# Relief from a lasting difference in growth rate

We calculated the surface profile of a film that grows along its local normal, with alternating fast and slow strips, each 200 nm wide. The model is deterministic and holds for small slopes; noise and surface diffusion are left out, and the 1% rate difference is a chosen value. We first tied the growth rate to position, so that the strip boundaries stay vertical (Fig. 1a). The flat floors show the direct effect of the rate difference: they lie below the fast strips by 1% of the thickness grown. The flanks show what limits it. All four profiles descend along the same lines, whose slope $s$ can be taken from the left corner of the green floor, 7 nm down and about 50 nm in from the boundary: $s \approx 7/50 = 0.14$. A surface of slope $s$ growing along its normal rises faster than a flat one by the fraction $s^2/2$, here $0.14^2/2 \approx 0.01$. The flank thus recovers by its tilt exactly what the slow material loses, and it keeps pace with the fast strips. As the film thickens, the floor sinks and narrows until the flanks meet. From then on the profile is stationary, as the coincidence of the dashed and blue curves shows. The depth at which they settle is set by the slope and the half-width of the strip, no longer by the thickness.

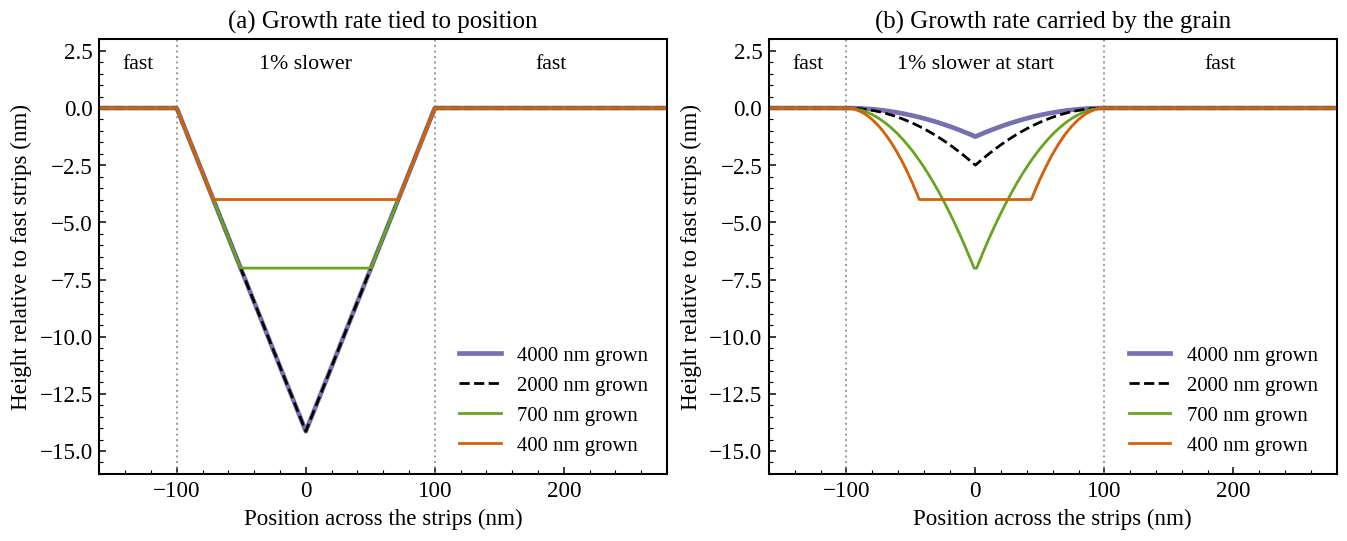

**Figure 1. Calculated height profiles across one slow strip and parts of its fast neighbours.** Heights are measured from the fast strips, after the four grown thicknesses given in the legend. Dotted lines mark the initial strip boundaries. (a) The growth rate depends on position only. (b) The growth rate belongs to the grain, so fast grains can spread over the slow one. The vertical scale is strongly expanded relative to the horizontal one; all slopes are 0.14 or less.

We then let each grain carry its growth rate with it (Fig. 1b). At 400 nm the orange floor is as deep as before, but it is narrower and its flanks are curved. These flanks now consist of fast material, which spreads from the strip edge as a circular front. The corner where the front meets the floor has moved in by about 57 nm, against 28 nm in Fig. 1a, so the floor closes at half the thickness: $100/0.14 \approx 710$ nm. The green profile, at 700 nm, is caught just before this happens. Its centre is therefore close to the greatest depth the valley ever reaches, half the final depth in Fig. 1a. Once the slow grain is buried, the whole surface grows at one rate, and what remains is a groove between two arcs of growing radius. Its depth is

$$d \approx \frac{L^2}{2H},$$

where $L = 100$ nm is the half-width of the strip and $H$ the thickness grown. The central depths of the dashed and blue curves follow this rule: multiplied by their thicknesses, both give about 5000 nm². The rate difference does not appear in the formula. It decides when the slow grain is buried, but the groove left afterwards keeps no record of it. In the model, a thick film with vertical boundaries therefore still displays the rate difference in the slope of its valleys, whereas a film whose fast grains have overgrown the slow ones reveals only how wide the slow strips were and how much has been deposited.